Voxel size in threshold two-photon exposure

1. What I want

A focused beam exposes a resist by two-photon absorption, and the resist converts to its insoluble form wherever the local dose reaches a threshold. I want the width, the length and the volume of the converted region, the voxel, as functions of the dose ratio q = D0/Dth. Here D0 is the dose at the centre of the focus and Dth is the threshold dose.

2. Premises and conventions

(a) The resist is a homogeneous, isotropic medium of real refractive index n. Its index stays fixed during exposure, and I set the loss of light by absorption to zero when I compute the beam. This is the premise of negligible beam depletion.

(b) The beam is a scalar, paraxial, fundamental Gaussian beam that propagates along z, with its focus at z = 0. Its waist w0 is the radius at which the intensity in the focal plane has dropped to 1/e² of its axial value. The wavelength λ is the vacuum value, so the wavenumber in the resist is k = 2πn/λ.

(c) The light comes in pulses of narrow bandwidth. Every point sees the same pulse shape, up to a delay and a factor that depends on position. The exposure contains each pulse in full, and the beam does not move during it.

(d) An initiator molecule is excited by simultaneous absorption of two photons and by no other process. I write F for the photon flux density (photons per area and time) and define the cross-section σ2 by the excitation rate σ2F² per molecule. An excitation converts the molecule with probability η, and both σ2 and η are constants.

(e) The initiator is uniform before exposure, and nothing diffuses until development. Material stays after development where the converted fraction X of the initiator is at least Xth, with 0 < Xth < 1.

3. From the threshold in conversion to a threshold in dose

Let N be the density of unconverted initiator at a fixed point, and N0 its initial value. Premise (d) gives

dN/dt = −ησ2F²N.

I divide by N and integrate over the exposure:

ln(N/N0) = −D, with D = ησ2 ∫F² dt.

The number D is my dose. It is dimensionless and quadratic in the flux. The converted fraction is

X = 1 − N/N0 = 1 − exp(−D).

This function increases strictly with D. The condition X ≥ Xth is therefore the same as

D ≥ Dth, with Dth = −ln(1 − Xth).

The voxel is the set of points with D ≥ Dth. I have not assumed that few initiator molecules are used up: their depletion is contained in the exponential and leaves the surface D = Dth where it is. 

4. The Gaussian beam

I write the field as ψ exp(ikz) times its time dependence exp(−iωt). The Helmholtz equation then becomes

∇⊥²ψ + ∂²ψ/∂z² + 2ik ∂ψ/∂z = 0,

where ∇⊥² acts on the transverse coordinates. The paraxial premise drops the second term. The solution with a Gaussian waist at z = 0 is

ψ = (1/s) exp[−r²/(w0²s)], with s = 1 + iz/zR and zR = kw0²/2 = πnw0²/λ.

I check it by substitution. The transverse part is

∇⊥²ψ = [−4/(w0²s) + 4r²/(w0⁴s²)] ψ.

The axial derivative is

∂ψ/∂z = (i/zR)[−1/s + r²/(w0²s²)] ψ.

Since 2ik·(i/zR) = −2k/zR = −4/w0², the term 2ik ∂ψ/∂z equals [4/(w0²s) − 4r²/(w0⁴s²)] ψ. It cancels the transverse part.

I can also find the size of the dropped term on the axis. There ψ = 1/s, so ∂ψ/∂z = −i/(zRs²) and ∂²ψ/∂z² = −2/(zR²s³). The ratio of magnitudes is

|∂²ψ/∂z²| / |2k ∂ψ/∂z| = 1/(k zR|s|) ≤ 1/(k zR),

because |s| ≥ 1.

For the intensity I need |ψ|². I define

u = |s|² = 1 + z²/zR².

The real part of 1/s is 1/u, so the intensity relative to the centre of the focus is

g(r,z) = |ψ|² = (1/u) exp[−2r²/(w0²u)].

The local beam radius is w(z) = w0√u. As a check on power, I integrate over a transverse plane:

∫ g 2πr dr = πw0²/2, with r from 0 to ∞.

The factor u has cancelled, so the same power crosses every plane, as premise (a) requires.

5. The dose in space

By premise (c) the flux density is F = g(r,z) F0(t − τ), where F0 is the flux density at the centre of the focus and τ is a delay that depends on position. The delay drops out of an integral over complete pulses. Hence

D(r,z) = g² D0, with D0 = ησ2 ∫F0² dt.

Written out, the dose is

D(r,z) = (D0/u²) exp[−4r²/(w0²u)].

The square has done two things. It has doubled the exponent from 2 to 4, and it has turned the axial decay from 1/u into 1/u².

6. The voxel surface

The largest dose is D0, at r = 0 and z = 0. For q < 1 no point reaches the threshold, and for q = 1 a single point does. I take q > 1 from here on.

I divide D ≥ Dth by Dth and take the logarithm:

ln q − 2 ln u − 4r²/(w0²u) ≥ 0.

Solved for r, this says r ≤ ρ with

ρ² = (w0²u/4)(ln q − 2 ln u).

Each transverse cross-section is thus a full disc of radius ρ. It exists as long as ρ² ≥ 0, which means u ≤ √q.

7. Axial length

The two ends of the voxel lie where u = √q, and there ρ = 0, so they are on the axis. From 1 + z²/zR² = √q I get z = ±zR√(√q − 1). The full length is

L = 2zR √(√q − 1).

This holds for every q > 1.

8. Diameter in the focal plane, and where the voxel is widest

In the focal plane u = 1, so ρ² = (w0²/4) ln q. The diameter there is twice ρ:

d = w0 √(ln q).

Before I call d the diameter of the voxel, I have to know whether the focal plane holds the widest cross-section. Away from focus the beam is weaker but also broader, and the two effects compete. The diameter at general u is w0√f, with

f(u) = u(ln q − 2 ln u), 1 ≤ u ≤ √q.

Its derivative is

f′(u) = ln q − 2 − 2 ln u.

This decreases with u and starts from ln q − 2 at u = 1. Two cases follow.

Case 1 < q ≤ e². Here f′ is zero or negative at u = 1 and negative for every larger u. The focal plane is the widest one, and d = w0√(ln q) is the maximum diameter of the voxel.

Case q > e². Here f′ is positive at u = 1 and vanishes at u = √q/e, which lies between 1 and √q. At that point ln q − 2 ln u = 2, so f = 2√q/e. The widest cross-sections lie at z = ±zR√(√q/e − 1), and their diameter is

dmax = w0 √(2√q/e).

The voxel then has a waist in the focal plane, where the diameter is still w0√(ln q). At q = e² both expressions give w0√2, so the maximum diameter is continuous across the two cases.

The widest diameter coincides with the focal-plane diameter up to q = e², then separates smoothly from it and grows faster. Both are plotted against the dose ratio q in units of the waist w0, so the curves hold for any fixed w0.

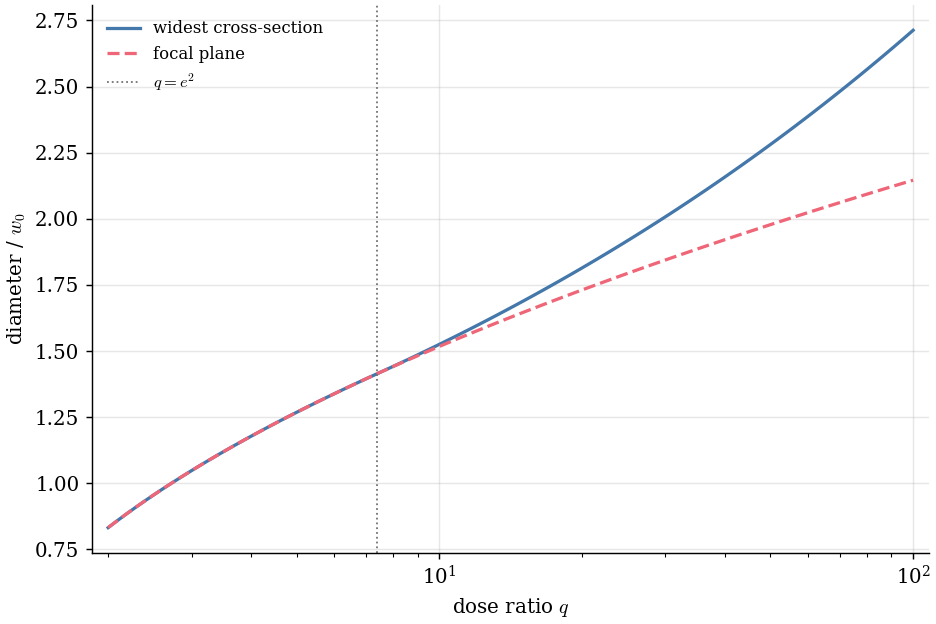

9. The same result in terms of laser power

Let P(t) be the instantaneous power. The plane integral of section 4 gives P = ħω F0 πw0²/2, or F0 = 2P/(πw0²ħω). Therefore

D0 = ησ2 [2/(πw0²ħω)]² ∫P² dt.

I keep the pulse shape fixed. If every pulse is scaled by the same factor in power, D0 scales with the square of that factor. If the number of identical pulses changes, D0 scales with that number. Twice the power thus gives the same voxel as four times the number of pulses.

At a fixed number of pulses, let Pth be the average power at which D0 = Dth, and let p be the average power divided by Pth. Then q = p², and for p > 1

d = w0 √(2 ln p),
L = 2zR √(p − 1).

The focal plane is the widest one for p ≤ e.

Logarithmic derivatives give the sensitivity to power:

d(ln d)/d(ln p) = 1/(2 ln p),
d(ln L)/d(ln p) = p/[2(p − 1)].

For p > 1 I have ln p > 1 − 1/p, since both sides vanish at p = 1 and the derivative 1/p of the left side exceeds the derivative 1/p² of the right side. It follows that the second sensitivity is larger than the first. A rise in power stretches the voxel by a larger relative amount than it widens the focal-plane section.

The ratio of length to focal-plane diameter,

L/d = (2zR/w0) √[(p − 1)/(2 ln p)],

therefore increases with p. As p → 1, (p − 1)/ln p → 1, so the ratio falls towards its lower bound

√2 zR/w0 = √2 πnw0/λ.

Lowering the power towards threshold shrinks both dimensions to zero, but it cannot bring L/d below this bound. At fixed n and λ the bound is proportional to w0, so within the paraxial premise a smaller waist lowers it.

10. Volume

I add up the discs of section 6. With ζ = z/zR, u = 1 + ζ² and ζm = √(√q − 1) = √(p − 1), the volume is

V = (πw0²zR/4) ∫ (1 + ζ²)[ln q − 2 ln(1 + ζ²)] dζ, from −ζm to ζm.

I integrate by parts, with ζ + ζ³/3 as the antiderivative of 1 + ζ². The boundary terms vanish because the square bracket is zero at ±ζm. The derivative of the bracket is −4ζ/(1 + ζ²), so the integral becomes

4 ∫ (ζ² + ζ⁴/3)/(1 + ζ²) dζ.

Polynomial division gives

(ζ² + ζ⁴/3)/(1 + ζ²) = ζ²/3 + 2/3 − (2/3)/(1 + ζ²).

Each term has an elementary integral, and the result is

V = (2πw0²zR/9)[ζm³ + 6(ζm − arctan ζm)].

This holds for every q > 1, whichever plane is the widest.

The limit near threshold checks the dimensions and the volume against each other. I set p = 1 + ε with small ε > 0. To leading order the surface condition becomes

2r²/w0² + z²/zR² ≤ ε.

This is an ellipsoid with transverse semi-axes w0√(ε/2) and axial semi-axis zR√ε. Its volume is (4π/3)(w0²ε/2)(zR√ε) = (2π/3)w0²zR ε^(3/2). In the general formula ζm = √ε, and ζm − arctan ζm → ζm³/3, so the square bracket tends to 3ζm³. The two volumes agree.

11. Numerical illustration: a zirconium-silicon hybrid resist at 800 nm

I treat a model zirconium-silicon hybrid resist with an assumed refractive index n = 1.6 at the vacuum wavelength λ = 800 nm. The sizes below are those of this model. The waist is w0 = 1000 nm, the film is 20 µm thick, and the focus lies at half its depth. The average power is p = 1.3 times the threshold power for the chosen number of pulses.

Rayleigh range: zR = πnw0²/λ = 6.28 µm.

Paraxial premise: 1/(k zR) = 0.013. On the axis the dropped term is at most this fraction of the retained one.

Dose ratio: q = p² = 1.69. This lies between 1 and e², so the focal plane is the widest one.

Diameter: d = w0√(ln q) = 0.724 µm.

Length: L = 2zR√(√q − 1) = 6.88 µm. This is less than the film thickness, and with the focus at half depth the whole voxel lies inside the film.

Length over diameter: L/d = 9.50, against the near-threshold bound √2 zR/w0 = 8.89.

Volume: V = 1.95 µm³.

Sensitivity to power: d(ln d)/d(ln p) = 1.91 and d(ln L)/d(ln p) = 2.17.

The model voxel is thus 0.724 µm wide and 6.88 µm long.